# The WKB amplitude for a position-dependent mass and a non-parabolic band

## Statement

Let $H(z,p)$ be a smooth, real Hamiltonian, quantised with a Hermitian ordering of $z$ and $\hat p=-i\hbar\,d/dz$. Let $p(z)$ be a real branch of $H(z,p)=E$ on which the velocity $v=\partial H/\partial p$ does not vanish. To leading order in $\hbar$ the stationary wave is

$$\psi(z)=\frac{C}{\sqrt{|v(z)|}}\exp\left(\frac{i}{\hbar}\int^z p\,dz'\right).\tag{1}$$

For $H=p^2/2m(z)+V(z)$ the amplitude is $(m/|p|)^{1/2}$, and Hermitian orderings of the mass differ by terms of order $\hbar^2$.

For the Kane band $\varepsilon(1+\alpha\varepsilon)=p^2/2m$, with kinetic energy $\varepsilon$ and constant $m$, in a triangular well of slope $f$, the WKB levels and mean depths to first order in $\alpha$ are

$$E_n=E_{n0}\left(1-\frac{\alpha E_{n0}}{5}\right),\qquad \bar z_n=\frac{2E_{n0}}{3f}\left(1-\frac{2\alpha E_{n0}}{5}\right),\tag{2}$$

where

$$E_{n0}=f\ell\left[\frac{3\pi}{2}\left(n-\frac14\right)\right]^{2/3},\qquad \ell=\left(\frac{\hbar^2}{2mf}\right)^{1/3},\qquad n=1,2,\dots$$

Keeping the amplitude $p^{-1/2}$ in place of $|v|^{-1/2}$ is wrong. It leaves the levels unchanged but gives one third of the first-order shift in the mean depth.

## Model and conventions

An electron in a MOSFET channel occupies $z>0$ and has zero momentum along the interface. A fixed, uniform field $F$ presses it against the oxide with force $f=eF$, where $e$ is the elementary charge. With $\alpha>0$,

$$H=\varepsilon(p)+f|z|,\qquad \varepsilon(p)=\frac{\sqrt{1+2\alpha p^2/m}-1}{2\alpha}.$$

The oxide is a hard wall, defined by keeping the odd eigenfunctions of $H$, which vanish at $z=0$. The probability density is $|\psi|^2$, normalised on $z>0$. In semiclassical averages the squared sine of the WKB phase is replaced by $1/2$, and the region beyond the turning point $z_t=E/f$ is omitted.

In the allowed region $\varepsilon=E-fz$, and $p$ denotes the positive root. The dispersion relation is satisfied by

$$\varepsilon=\frac{\cosh t-1}{2\alpha},\qquad p=\sqrt{\frac{m}{2\alpha}}\,\sinh t,\qquad z=\frac{\cosh\theta-\cosh t}{2\alpha f}.\tag{3}$$

The parameter $t$ runs from $0$ at the turning point to $\theta$ at the wall, with $\cosh\theta=1+2\alpha E$.

## A wrong attempt

**This attempt is wrong, and so is each equation labelled W.** Its aim is the mean depth of the electron in level $n$.

**Step 1.** Take the WKB wave of a parabolic band and insert the Kane momentum:

$$\psi_{\rm w}=\frac{C}{\sqrt{p}}\,\sin\left(\frac1\hbar\int_z^{z_t}p\,dz'+\frac\pi4\right).\tag{W1}$$

The phase $\pi/4$ comes from the Airy connection formula, which applies because $\varepsilon\to p^2/2m$ at the turning point.

**Step 2.** Require a node at the wall:

$$J\equiv\int_0^{z_t}p\,dz=\frac1f\int_0^E p\,d\varepsilon=\pi\hbar\left(n-\frac14\right).\tag{4}$$

With (3) the integrand becomes proportional to $\sinh^2t$, and the condition reads

$$\sinh\theta\cosh\theta-\theta=\frac{16}{3}(\alpha E_{n0})^{3/2},\qquad E_n=\frac{\cosh\theta-1}{2\alpha}.\tag{5}$$

To first order, $p=\sqrt{2m\varepsilon}\,(1+\alpha\varepsilon/2)$ turns (4) into $E^{3/2}(1+3\alpha E/10)=E_{n0}^{3/2}$. Its solution is the energy in (2).

**Step 3.** Square (W1) to obtain a density $\rho_{\rm w}\propto1/p$. By (3), $|dz|/p$ is proportional to $dt$, so the average is uniform in $t$:

$$\bar z_{\rm w}=\frac1\theta\int_0^\theta z\,dt=\frac{1}{2\alpha f}\left(\cosh\theta-\frac{\sinh\theta}{\theta}\right).\tag{W2}$$

**Step 4.** Expand with $\alpha E=\theta^2/4+\theta^4/48+\dots$ and insert the energy from Step 2. To first order in $\alpha$ the wrong answer is

$$\bar z_{\rm w}=\frac{2E_n}{3f}\left(1+\frac{\alpha E_n}{15}\right)=\frac{2E_{n0}}{3f}\left(1-\frac{2\alpha E_{n0}}{15}\right).\tag{W3}$$

## The symptom

**The depth contradicts the energy.** Since $\partial H/\partial f=|z|$, the Hellmann–Feynman theorem for a normalised, non-degenerate eigenstate requires $\bar z_n=\partial E_n/\partial f$. Because $E_{n0}\propto f^{2/3}$, the attempt's own energy gives

$$\frac{\partial E_n}{\partial f}=\frac{2E_{n0}}{3f}\left(1-\frac{2\alpha E_{n0}}{5}\right).$$

The coefficient is $2/5$ here and $2/15$ in (W3).

Perturbation theory decides between the two without using WKB. With $T=\hat p^2/2m$, the kinetic energy is $T-\alpha T^2+\dots$ The states at $\alpha=0$ are $\mathrm{Ai}(y)$, where $y=z/\ell-a_n$ and $\mathrm{Ai}(-a_n)=0$. Their energies are $E_n^{A}=a_nf\ell$, and they obey $T\psi=-f\ell\,y\,\psi$. The Airy equation $\mathrm{Ai}''=y\,\mathrm{Ai}$ gives the antiderivatives

$$\int\mathrm{Ai}^2dy=y\,\mathrm{Ai}^2-\mathrm{Ai}'^2,$$

$$\int y^2\mathrm{Ai}^2dy=\frac15\left(y^3\mathrm{Ai}^2-y^2\mathrm{Ai}'^2+2y\,\mathrm{Ai}\,\mathrm{Ai}'-\mathrm{Ai}^2\right).$$

Evaluated from $-a_n$ to infinity, they yield $\langle y^2\rangle=a_n^2/5$. The first-order shift is therefore $-\alpha\langle T^2\rangle=-\alpha(E_n^A)^2/5$. As $E_n^A\propto f^{2/3}$, this confirms the coefficients $1/5$ and $2/5$, and the fault lies in the density.

**The flux is not conserved.** Differentiating the dispersion relation gives

$$v=\frac{p}{m(1+2\alpha\varepsilon)}.\tag{6}$$

Each of the two travelling waves in (W1) carries a flux proportional to $\rho_{\rm w}v\propto1/(1+2\alpha\varepsilon)$. This grows by the factor $1+2\alpha E$ from the wall to the turning point, whereas a stationary wave that propagates without reflection carries a constant flux.

## The faulty line

The faulty line is (W1). Its prefactor $p^{-1/2}$ conserves flux when $v/p$ is independent of position, as it is for a parabolic band of constant mass. By (6), the Kane band has a ratio $v/p$ that changes along the path. Step 2 survives because the node at the wall is fixed by the phase. Steps 3 and 4 use the amplitude and inherit the error.

Rewriting the problem as

$$-\frac{\hbar^2}{2m}\varphi''=(E-fz)\left[1+\alpha(E-fz)\right]\varphi$$

does not rescue Step 3. This equation has the form $\hbar^2\varphi''=-p^2\varphi$, so its WKB amplitude is $p^{-1/2}$, but $\varphi^2$ is not its density. Take two real solutions with $E_1\ne E_2$ that vanish at both ends of an interval. Multiplying each equation by the other solution, subtracting and integrating gives

$$\int\left[1+\alpha(E_1+E_2-2fz)\right]\varphi_1\varphi_2\,dz=0.$$

The corresponding norm, with $E_1=E_2$, has the weight $1+2\alpha\varepsilon$. The density is then proportional to $(1+2\alpha\varepsilon)/p$, which by (6) is proportional to $1/v$.

## The mended derivation

### Amplitude for a general Hamiltonian

Moving $\hat p$ past a real function $g(z)$ produces $-i\hbar g'$. At first order in $\hbar$, two orderings of a real $H$ therefore differ by $i\hbar$ times a real function of $z$ and $p$. Such a term is anti-Hermitian, so it vanishes when both orderings are Hermitian. Any one Hermitian ordering then suffices for the derivation.

Write $\psi=A(z)e^{iS(z)/\hbar}$, with $A$ and $S$ real, smooth and independent of $\hbar$, and put $p(z)=S'(z)$. Fix a point $z_0$, set $p_0=p(z_0)$ and $\hat q=\hat p-p_0$, and expand

$$H=\sum_k h_k(z)(p-p_0)^k,\qquad \hat H=\frac12\sum_k\left(h_k\hat q^{\,k}+\hat q^{\,k}h_k\right)+O(\hbar^2).$$

At $z_0$,

$$\hat q\psi=-i\hbar A'e^{iS/\hbar},\qquad \hat q^{\,2}\psi=\left[-i\hbar p'A+O(\hbar^2)\right]e^{iS/\hbar},$$

and higher powers of $\hat q$ contribute at order $\hbar^2$ or beyond. Symmetrising the term $k=1$ adds $-i\hbar h_1'\psi/2$. Hence

$$\hat H\psi=\left\{h_0A-i\hbar\left[h_1A'+\frac12\left(h_1'+2h_2p'\right)A\right]+O(\hbar^2)\right\}e^{iS/\hbar}.$$

At $z_0$ the coefficients are $h_0=H$, $h_1=v$, $h_1'=\partial^2H/\partial z\,\partial p$ and $2h_2=\partial^2H/\partial p^2$. The combination $h_1'+2h_2p'$ is thus the total derivative $dv/dz$ along the branch. Since $z_0$ is arbitrary, the orders $\hbar^0$ and $\hbar^1$ of $\hat H\psi=E\psi$ give

$$H\big(z,p(z)\big)=E,\qquad vA'+\frac12\frac{dv}{dz}A=0.$$

The second equation says that $vA^2$ is constant, which proves (1).

### Position-dependent mass

For $H=p^2/2m(z)+V(z)$ the velocity is $p/m(z)$, so $A\propto(m/|p|)^{1/2}$. The ordering term can be displayed for the Hermitian family

$$\hat T=\frac14\left(m^\lambda\hat p\,m^\mu\hat p\,m^\nu+m^\nu\hat p\,m^\mu\hat p\,m^\lambda\right),\qquad\lambda+\mu+\nu=-1,$$

with $m(z)$ smooth and positive. With $\gamma=m'/m$, the product rule gives

$$m^\lambda\left[m^\mu(m^\nu\psi)'\right]'=\frac1m\left\{\psi''+(\mu+2\nu)\gamma\psi'+\nu\left[\gamma'+(\mu+\nu)\gamma^2\right]\psi\right\}.$$

Adding the same expression with $\lambda$ and $\nu$ exchanged leads to

$$\hat T=\hat p\,\frac{1}{2m}\,\hat p-\frac{\hbar^2}{4m}\left[(\lambda+\nu)\gamma'-(\lambda+\nu+2\lambda\nu)\gamma^2\right].$$

The ordering enters as a potential of order $\hbar^2$ and leaves (1) unchanged. At constant $V$, where $p\propto m^{1/2}$, the density is proportional to $m^{1/2}$. The faulty amplitude would give $m^{-1/2}$ and reverse the trend.

### The triangular well

Replace $p^{-1/2}$ by $v^{-1/2}$ in (W1). The phase is unchanged, so (4), (5) and the energy in (2) stand. The density is now $\rho\propto1/v$. Since $d\varepsilon=v\,dp=-f\,dz$, the weight $|dz|/v$ equals $|dp|/f$ and is uniform in momentum. Let $p_E$ be the momentum at the wall. Integration by parts, with $z=0$ at $p=p_E$, gives

$$\bar z_n=\frac1{p_E}\int_0^{p_E}z\,dp=\frac{J}{p_E}=\frac{1}{4\alpha f}\left(\cosh\theta-\frac{\theta}{\sinh\theta}\right).\tag{7}$$

Differentiating $\int_0^Ep\,d\varepsilon=fJ$ with respect to $f$ at fixed $n$ gives $p_E\,\partial E_n/\partial f=J$. Equation (7) therefore satisfies the Hellmann–Feynman theorem for every $\alpha>0$. Its first-order expansion is $(2E_n/3f)(1-\alpha E_n/5)$, which completes the proof of (2).

## Size of the error

By (6), $\rho$ is $\rho_{\rm w}$ reweighted by $1+2\alpha\varepsilon=\cosh t$, whose mean under $\rho_{\rm w}$ is $\sinh\theta/\theta$. The weight is linear in $z$ with slope $-2\alpha f$, so

$$\frac{\rho_{\rm w}}{\rho}=\frac{\sinh\theta}{\theta\cosh t},\qquad \bar z_{\rm w}-\bar z_n=2\alpha f\,\sigma_{\rm w}^2\,\frac{\theta}{\sinh\theta},\tag{8}$$

where $\sigma_{\rm w}^2$ is the variance of $z$ under $\rho_{\rm w}$. The difference is positive: the slip puts the electron too deep in every level. To first order the relative error is $4\alpha E_{n0}/15$.

A model channel stands in for that of an $\mathrm{In_{0.53}Ga_{0.47}As}$ MOSFET. It has an assumed mass of 0.04 free-electron masses and an assumed non-parabolicity $\alpha$ of 1 eV⁻¹, and the numbers below belong to this model. In a field of 300 kV/cm, the length $\ell$ is 3.17 nm and $f\ell$ is 95.0 meV.

For a comparison independent of WKB, $H$ is diagonalised in the basis $\sqrt{2/L}\,\sin(j\pi z/L)$ on $0<z<L$, with $j=1,\dots,30$ and $L=12\ell$. The kinetic energy is diagonal, with entries $\varepsilon(j\pi\hbar/L)$. The matrix of $z$ has $L/2$ on the diagonal, $-8Ljk/[\pi^2(j^2-k^2)^2]$ for odd $j+k$, and zero elsewhere. The mean depth follows from the eigenvalues as $\partial E_n/\partial f$, taken at fixed $L$ as a central difference with a relative step of 0.001 in $f$.

| Quantity | $n=1$ | $n=2$ | $n=3$ |
|---|---|---|---|
| Parabolic level $E_{n0}$ (meV) | 220 | 388 | 524 |
| First-order level (2) (meV) | 211 | 358 | 469 |
| WKB level (5) (meV) | 212 | 363 | 482 |
| Level by diagonalisation (meV) | 214 | 364 | 482 |
| Parabolic depth $2E_{n0}/3f$ (nm) | 4.90 | 8.62 | 11.65 |
| Wrong depth (W2) (nm) | 4.77 | 8.24 | 10.99 |
| Mended depth (7) (nm) | 4.54 | 7.62 | 9.98 |
| Depth by diagonalisation (nm) | 4.59 | 7.64 | 9.99 |
| Excess of (W2) over (7) (%) | 5.1 | 8.1 | 10.2 |

In each of the three levels the mended depth lies closer to the diagonalisation than the wrong one does. In the lowest level, non-parabolicity reduces the WKB depth by 0.36 nm, of which the wrong attempt finds 0.13 nm. By (8), its averaged density in that level is 20 % too low at the wall and 14 % too high at the turning point.

The wrong depth (W2) and the mended depth (7) are compared with the diagonalisation in the figure, each divided by the parabolic depth $2E_{n0}/3f$. By (5), both WKB ratios depend only on $\alpha E_{n0}$, and they leave the parabolic value with slopes $-2/15$ and $-2/5$, respectively. The points, for the three lowest levels of the model channel at 300 kV/cm, follow the mended curve and approach it as $n$ grows.

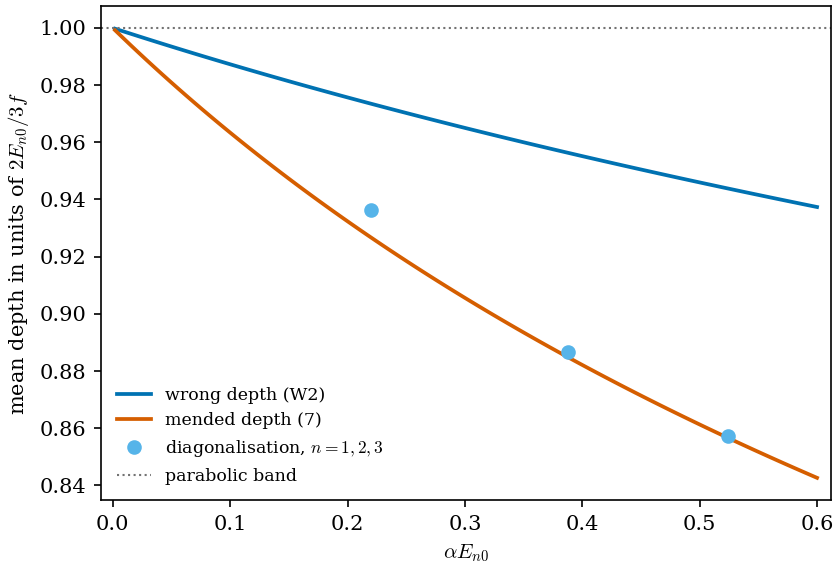

By Gauss's law, a sheet of charge with mean depth $\bar z$ adds the same potential drop as an extra oxide thickness $d=\bar z\,\kappa_{\rm ox}/\kappa_s$, where $\kappa_{\rm ox}$ and $\kappa_s$ are the relative permittivities of oxide and channel. Take assumed values of 4 and 14, respectively, and work to first order in the sheet charge, with the electrons at the bottom of the lowest subband. The mended depth gives a thickness $d$ of 1.30 nm and the wrong depth gives 1.36 nm, so the slip overstates $d$ by 5.1 %.